\section{Reciprocity of electroluminescence and photovoltaic quantum efficiency}

A solar cell absorbs photons and delivers electrons; driven forward in the dark, it takes in electrons and emits photons. The five problems below connect the two modes of operation and use the connection to read voltages from a luminescence image.

\paragraph{Conventions and premises.} The elementary charge $q$ is positive, $T$ is the common temperature of cell and surroundings, and $V>0$ is forward bias. Fluxes are photon or electron numbers per area and time; spectral fluxes are also per photon energy $E$. The cell exchanges photons with the surroundings through its front alone. The external quantum efficiency $Q_e(E)$ is the number of electrons collected at short circuit per photon incident on the front, averaged over the hemisphere with the weight $\cos\theta$ of isotropic radiation. It equals the value at normal incidence if it does not depend on angle.

The absorber is a uniform, field-free $p$-type base, $0\le x\le d$, in low injection. Its electrons have equilibrium density $n_0$, diffusion constant $D$, lifetime $\tau$ and diffusion length $L=\sqrt{D\tau}$. The junction edge lies at $x=0$, and the rear surface has recombination velocity $S$. Collection and recombination outside the base are left out, as is the generation of carriers by reabsorbed luminescence. The absorption coefficient does not depend on $V$.

\subsection*{Problem 1: The ambient photon flux}

Find the spectral photon flux $F_{\mathrm{bb}}(E)$ that black-body surroundings send onto a flat surface, and its integral above a threshold $E_g$.

\paragraph{Solution.} With two polarisations, the density of photon states per volume and energy is $8\pi E^2/(h^3c^3)$, and each state holds $1/(e^{E/kT}-1)$ photons on average. Isotropic photons of density $\rho$ cross a surface from one side at the rate
\begin{equation}
\frac{\rho c}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac{\rho c}{4}.
\end{equation}
Hence
\begin{equation}
F_{\mathrm{bb}}(E)=\frac{2\pi E^2}{h^3c^2}\,\frac{1}{e^{E/kT}-1}.
\label{eq:bb}
\end{equation}
For the integral, set $x_g=E_g/kT$ and expand the occupation number as $\sum_{m\ge1}e^{-mE/kT}$. Integration term by term gives
\begin{equation}
\int_{E_g}^{\infty}F_{\mathrm{bb}}\,dE=\frac{2\pi (kT)^3}{h^3c^2}\sum_{m=1}^{\infty}e^{-mx_g}\left(\frac{x_g^2}{m}+\frac{2x_g}{m^2}+\frac{2}{m^3}\right).
\label{eq:series}
\end{equation}
The bracket is largest for $m=1$, so the terms with $m\ge2$ together amount to less than the fraction $\sum_{m\ge2}e^{-(m-1)x_g}=1/(e^{x_g}-1)$ of the first. To that accuracy,
\begin{equation}
\int_{E_g}^{\infty}F_{\mathrm{bb}}\,dE\simeq\frac{2\pi (kT)^3}{h^3c^2}\,e^{-x_g}\left(x_g^2+2x_g+2\right).
\label{eq:threshold}
\end{equation}

\subsection*{Problem 2: Injection and collection share one function}

Let $u=n-n_0$ be the excess electron density. (a) Find $u(x)$ in the dark at voltage $V$. (b) Show that the same profile, normalised to 1 at the junction edge, is the probability that an electron generated at $x$ is collected at short circuit.

\paragraph{Solution.} (a) Flat quasi-Fermi levels across the junction fix $u(0)=n_0(e^{qV/kT}-1)$. Write
\begin{equation}
u(x)=n_0\left(e^{qV/kT}-1\right)g(x).
\label{eq:dark}
\end{equation}
Continuity and the rear boundary condition then require
\begin{equation}
Dg''-\frac{g}{\tau}=0,\qquad g(0)=1,\qquad Dg'(d)=-S\,g(d).
\label{eq:g}
\end{equation}
With $s=SL/D$ the solution is
\begin{equation}
g(x)=\frac{\cosh[(d-x)/L]+s\,\sinh[(d-x)/L]}{\cosh(d/L)+s\,\sinh(d/L)}.
\label{eq:gsol}
\end{equation}

(b) At short circuit, with generation rate $G(x)$ per volume, the excess density obeys
\begin{equation}
Du''-\frac{u}{\tau}+G=0,\qquad u(0)=0,\qquad Du'(d)=-S\,u(d),
\label{eq:light}
\end{equation}
and the electron flux into the junction is $Du'(0)$. Multiply the first equation of \eqref{eq:light} by $g$, subtract $u$ times the first equation of \eqref{eq:g}, and integrate:
\begin{equation}
\int_0^d gG\,dx=-D\int_0^d\left(gu''-ug''\right)dx=-D\left[gu'-ug'\right]_0^d .
\end{equation}
At $x=d$ the two boundary conditions make the bracket vanish. At $x=0$ it equals $u'(0)$, since $g(0)=1$ and $u(0)=0$. Therefore
\begin{equation}
Du'(0)=\int_0^d g(x)\,G(x)\,dx .
\label{eq:collect}
\end{equation}
Concentrating $G$ at a single depth shows that $g(x)$ is the collection probability.

How strongly does the rear surface shape this shared function? The plot shows $g(x)$ from \eqref{eq:gsol} for a base of thickness $d=L$, with $s=0$, $s=1$ and the limit $s\to\infty$. All three curves start from 1 at the junction edge, but at the rear surface $g$ is 0.65 without surface recombination, 0.37 for $s=1$ and zero in the limit.

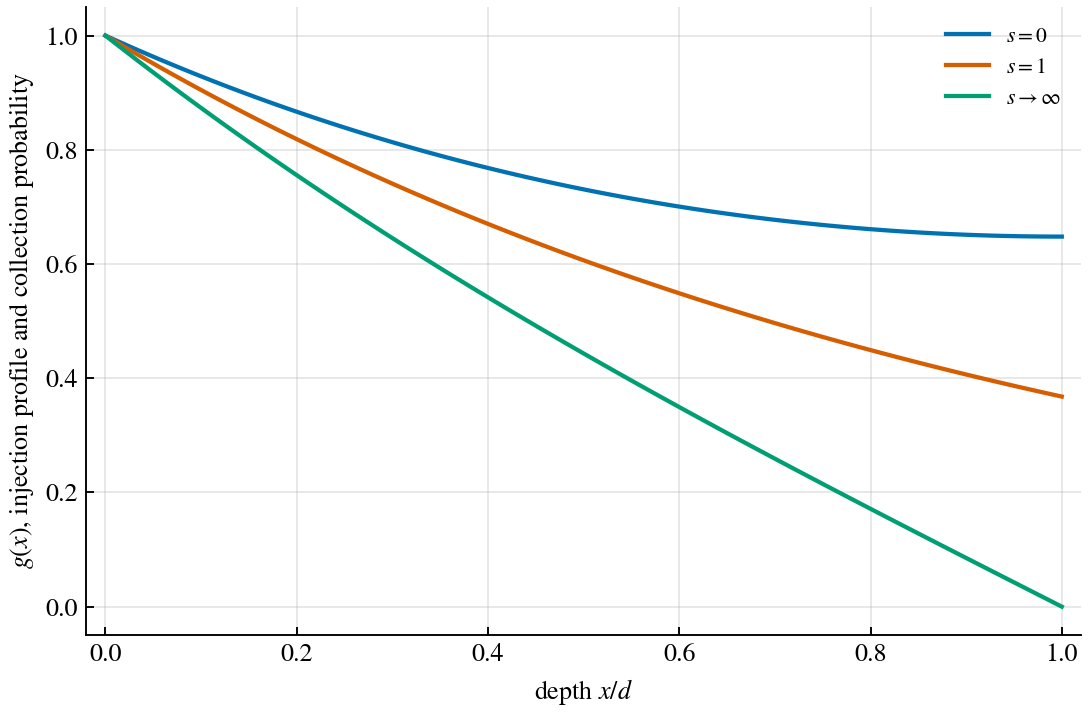

\subsection*{Problem 3: The reciprocity relation}

Let $a(x,E)\,dx$ be the probability that an ambient photon of energy $E$, incident on the front, creates an electron--hole pair between $x$ and $x+dx$. (a) Express the excess emitted flux through $Q_e$. (b) Verify the relation for a very thick base and rays normal to a surface without reflection.

\paragraph{Solution.} (a) At $V=0$ in the dark, the layer $dx$ absorbs $a\,F_{\mathrm{bb}}\,dx$ photons from the surroundings. By detailed balance, the photons that originate from band-to-band recombination in this layer and leave through the front have the same flux. The recombination rate is proportional to $np$. In low injection $p$ keeps its equilibrium value, so a bias multiplies the layer's emission by $n/n_0=1+u/n_0$. The excess over equilibrium, summed over depth, is
\begin{equation}
\Phi(E,V)=F_{\mathrm{bb}}(E)\int_0^d a(x,E)\,\frac{u(x)}{n_0}\,dx
=F_{\mathrm{bb}}(E)\left(e^{qV/kT}-1\right)\int_0^d a(x,E)\,g(x)\,dx ,
\end{equation}
where \eqref{eq:dark} was inserted. One incident photon per area and time generates $G=a(x,E)$, so by \eqref{eq:collect} the last integral is the quantum efficiency:
\begin{equation}
\boxed{\;\Phi(E,V)=Q_e(E)\,F_{\mathrm{bb}}(E)\left(e^{qV/kT}-1\right)\;}
\label{eq:rec}
\end{equation}

(b) For $d\to\infty$, \eqref{eq:gsol} becomes $g=e^{-x/L}$. Normal rays with absorption coefficient $\alpha$ have $a=\alpha e^{-\alpha x}$. Detailed balance holds for each ray and its reverse, so the excess emission along the normal, in units of the black-body value times $e^{qV/kT}-1$, is
\begin{equation}
\int_0^\infty \alpha e^{-\alpha x}e^{-x/L}\,dx=\frac{\alpha L}{1+\alpha L}.
\end{equation}
The collection side follows without $g$. For unit incident flux and $\alpha L\ne1$, the short-circuit profile is
\begin{equation}
Du(x)=\frac{\alpha L^2}{1-\alpha^2L^2}\left(e^{-\alpha x}-e^{-x/L}\right),
\end{equation}
which satisfies $Du''-u/\tau=-\alpha e^{-\alpha x}$ and $u(0)=0$. Its slope at the junction edge is
\begin{equation}
Du'(0)=\frac{\alpha L^2}{1-\alpha^2L^2}\left(\frac1L-\alpha\right)=\frac{\alpha L}{1+\alpha L}.
\end{equation}
Emission and collection agree.

\subsection*{Problem 4: Emission yield and open-circuit voltage}

The external emission yield $Y$ is the number of excess photons emitted per electron injected in the dark. The radiative limit $V_{\mathrm{rad}}$ is the open-circuit voltage of a comparison diode with the same $Q_e$ and the same short-circuit current density $J_{\mathrm{sc}}$, but with $Y=1$. Relate the open-circuit voltage $V_{\mathrm{oc}}$ to $V_{\mathrm{rad}}$ and $Y$.

\paragraph{Solution.} The injected dark current density is $-qDu'(0)$ with $u$ from \eqref{eq:dark}, so
\begin{equation}
J=J_0\left(e^{qV/kT}-1\right),\qquad
J_0=\frac{qDn_0}{L}\,\frac{\sinh(d/L)+s\cosh(d/L)}{\cosh(d/L)+s\sinh(d/L)} .
\label{eq:J0}
\end{equation}
Integrating \eqref{eq:rec} over energy gives a photon flux with the same dependence on voltage:
\begin{equation}
q\int\Phi\,dE=J_{0,\mathrm{rad}}\left(e^{qV/kT}-1\right),\qquad
J_{0,\mathrm{rad}}=q\int Q_eF_{\mathrm{bb}}\,dE .
\label{eq:Jrad}
\end{equation}
The yield is their ratio, $Y=J_{0,\mathrm{rad}}/J_0$, and does not depend on $V$.

Because the carrier equations are linear, dark current and photocurrent superpose. At open circuit $J_0(e^{qV_{\mathrm{oc}}/kT}-1)=J_{\mathrm{sc}}$, hence
\begin{equation}
V_{\mathrm{oc}}=\frac{kT}{q}\ln\left(1+\frac{J_{\mathrm{sc}}}{J_0}\right),\qquad
V_{\mathrm{rad}}=\frac{kT}{q}\ln\left(1+\frac{J_{\mathrm{sc}}}{J_{0,\mathrm{rad}}}\right).
\end{equation}
Put $r=J_{\mathrm{sc}}/J_{0,\mathrm{rad}}$, so that $J_{\mathrm{sc}}/J_0=Yr$ and $1+Yr=e^{qV_{\mathrm{oc}}/kT}$. Then
\begin{equation}
\frac{1+r}{1+Yr}=\frac1Y\left[1-\frac{1-Y}{1+Yr}\right],
\end{equation}
and the difference of the two voltages is
\begin{equation}
V_{\mathrm{rad}}-V_{\mathrm{oc}}=\frac{kT}{q}\left\{\ln\frac1Y+\ln\left[1-(1-Y)\,e^{-qV_{\mathrm{oc}}/kT}\right]\right\}.
\end{equation}
For $e^{-qV_{\mathrm{oc}}/kT}\ll1$ the second logarithm drops out:
\begin{equation}
\boxed{\;V_{\mathrm{oc}}=V_{\mathrm{rad}}-\frac{kT}{q}\ln\frac1Y\;}
\label{eq:loss}
\end{equation}

\subsection*{Problem 5: A Cu(In,Ga)Se$_2$ module in the near infrared}

A model Cu(In,Ga)Se$_2$ module has four cells of equal area in series. All have the same quantum efficiency, a step with the assumed height $Q_0=0.9$ above the assumed edge $E_g=1.15$~eV and zero below. They differ in $J_0$. Resistances are left out, so the voltage is uniform within each cell and the cell voltages add up to the terminal voltage.

In the dark at $T=300$~K, a current density $J=200$~A/m$^2$ requires a terminal voltage $V_M=2.6$~V. A camera with linear response, equal for all pixels, then reads $S_1=8200$, $S_2=7600$, $S_3=2900$ and $S_4=8800$ counts, averaged over each cell and with the background at $V=0$ subtracted. Under illumination, each cell has $J_{\mathrm{sc}}=340$~A/m$^2$.

Find (a) the mean energy of the emitted excess photons, (b) the cell voltages during imaging, (c) the yields, and (d) the open-circuit voltages.

\paragraph{Solution.} (a) By \eqref{eq:rec} the spectrum above the edge is proportional to $F_{\mathrm{bb}}$. Here $x_g=44.5$, and the fraction bounded in Problem 1 is below $4.8 \times 10^{-20}$, so $F_{\mathrm{bb}}\propto E^2e^{-E/kT}$ suffices. The mean energy is
\begin{equation}
\langle E\rangle=kT\,\frac{\int_{x_g}^\infty x^3e^{-x}dx}{\int_{x_g}^\infty x^2e^{-x}dx}
=E_g+kT\,\frac{x_g^2+4x_g+6}{x_g^2+2x_g+2},
\end{equation}
which is 1.177~eV. A photon of this energy has the vacuum wavelength 1053~nm, in the near infrared.

(b) Let $R(E)$ be the camera response, including its optics. The reading of cell $i$ is
\begin{equation}
S_i=K\left(e^{qV_i/kT}-1\right),\qquad K=\int R\,Q_eF_{\mathrm{bb}}\,dE ,
\end{equation}
with the same $K$ for all cells. Neglecting 1 against $e^{qV_i/kT}$ gives $V_i=(kT/q)\ln(S_i/K)$. The condition $\sum_iV_i=V_M$ eliminates $K$:
\begin{equation}
V_i=\frac{V_M}{4}+\frac{kT}{q}\left(\ln S_i-\frac14\sum_{j=1}^4\ln S_j\right).
\label{eq:cellV}
\end{equation}
The lowest voltage belongs to cell 3, where the neglected ratio $e^{-qV_3/kT}$ is $2.6 \times 10^{-11}$.

(c) For the step, \eqref{eq:threshold} and \eqref{eq:Jrad} give
\begin{equation}
J_{0,\mathrm{rad}}=qQ_0\,\frac{2\pi(kT)^3}{h^3c^2}\,e^{-x_g}\left(x_g^2+2x_g+2\right),
\end{equation}
or $2.44 \times 10^{-13}$~A/m$^2$. The series current is common to all cells, so
\begin{equation}
Y_i=\frac{J_{0,\mathrm{rad}}}{J}\left(e^{qV_i/kT}-1\right).
\end{equation}

(d) The radiative limit, equal for all cells, is $V_{\mathrm{rad}}=0.9014$~V. Equation \eqref{eq:loss} then gives each open-circuit voltage:

\begin{center}
\begin{tabular}{ccccc}
\hline
Cell & $V_i$ (V) & $10^6\,Y_i$ & $(kT/q)\ln(1/Y_i)$ (mV) & $V_{\mathrm{oc},i}$ (V)\\
\hline
1 & 0.6568 & 132 & 231.0 & 0.6705\\
2 & 0.6548 & 122 & 232.9 & 0.6685\\
3 & 0.6299 & 46.6 & 257.8 & 0.6436\\
4 & 0.6586 & 141 & 229.1 & 0.6723\\
\hline
\end{tabular}
\end{center}

At open circuit no cell carries net current, so the module voltage is the sum
\begin{equation}
V_{\mathrm{oc},M}=4V_{\mathrm{rad}}-\frac{kT}{q}\ln\frac{1}{Y_1Y_2Y_3Y_4},
\end{equation}
which is 2.655~V. The loss against the radiative limit is 0.951~V. Inserting the yields, again with 1 neglected against the exponentials, reduces the sum to
\begin{equation}
V_{\mathrm{oc},M}=V_M+\frac{4kT}{q}\ln\frac{J_{\mathrm{sc}}}{J},
\end{equation}
from which $Q_0$ and $E_g$ have cancelled. The assumed quantum efficiency thus sets the radiative limit and the yields, while the open-circuit voltages follow from the electrical data and the image. The image distributes the loss among the cells: between cells 4 and 3 it differs by $(kT/q)\ln(S_4/S_3)$, or 28.7~mV.